A film grown coherently on a thick substrate stores elastic energy $Bf^2h$ per area, where $f$ is the misfit (as a fraction), $h$ the thickness and $B$ an elastic modulus. The People-Bean model sets this equal to the energy of a screw dislocation, spread over a strip of assumed width $w$:

$$Bf^2h=\frac{Gb^2}{4\pi w}\,\ln\frac{h}{r_c}.$$

Here $G$ is the shear modulus, $b$ the length of the Burgers vector and $r_c$ the core radius, below which the continuum field is cut off. Suppose that $w$ and $r_c$ are hidden, and only the curve $h(f)$ is given. Measuring thickness in units of the core radius, $u=h/r_c$, turns the balance into

$$f^2=\frac{Gb^2}{4\pi B}\,\frac{1}{w\,r_c}\,\frac{\ln u}{u}.$$

The product $w\,r_c$ therefore sets how far the curve reaches in misfit, while $r_c$ alone sets its height on a logarithmic thickness axis.

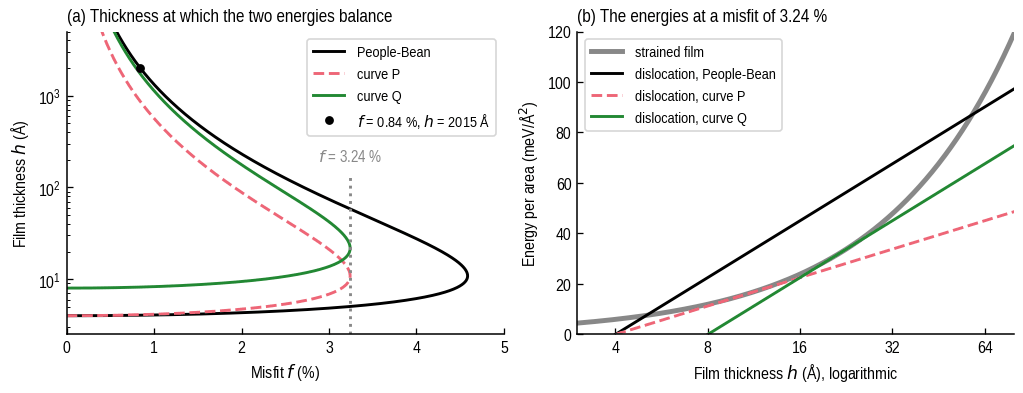

The curves are computed for model parameters that represent no particular material. The black one has $w=15.7$ Å; for P and Q, one of the two hidden lengths has been changed. In panel (a), compare the rightmost points. The black curve turns back near 4.6 %, P and Q both at 3.24 %. Since $w\,r_c\propto 1/f_{\max}^2$, the product has grown by $(4.6/3.24)^2\approx2.0$ in both cases. The turning misfit cannot say which length is responsible.

The height can. As $f\to0$, the lower branch runs into $h=r_c$, so the left axis shows the core radius directly. The dashed curve starts where the black one does; its whole factor of two belongs to the width, and $w\approx31$ Å. The green curve starts higher, by a factor to be read from the axis. That factor uses up the growth of the product, and the width is unchanged.

Panel (b) separates the same two lengths in another way. Each dislocation line leaves zero at $h=r_c$ and climbs with a slope proportional to $1/w$. Two of the lines are parallel, and two share a starting point. At 3.24 %, P and Q each just touch the grey film energy: the two solutions for $h$ have merged, which is the turning point of panel (a).

Now follow the upper branches in (a) to the black dot. Green has almost rejoined black, while the dashed curve stays well below. In thick films $r_c$ acts only through a logarithm, but $w$ divides the whole dislocation energy. Thick films thus fix the width well and the core radius poorly. The core radius shows most clearly on the lower branch and near the turn, where the film is at most a few core radii thick and a continuum energy is least trustworthy.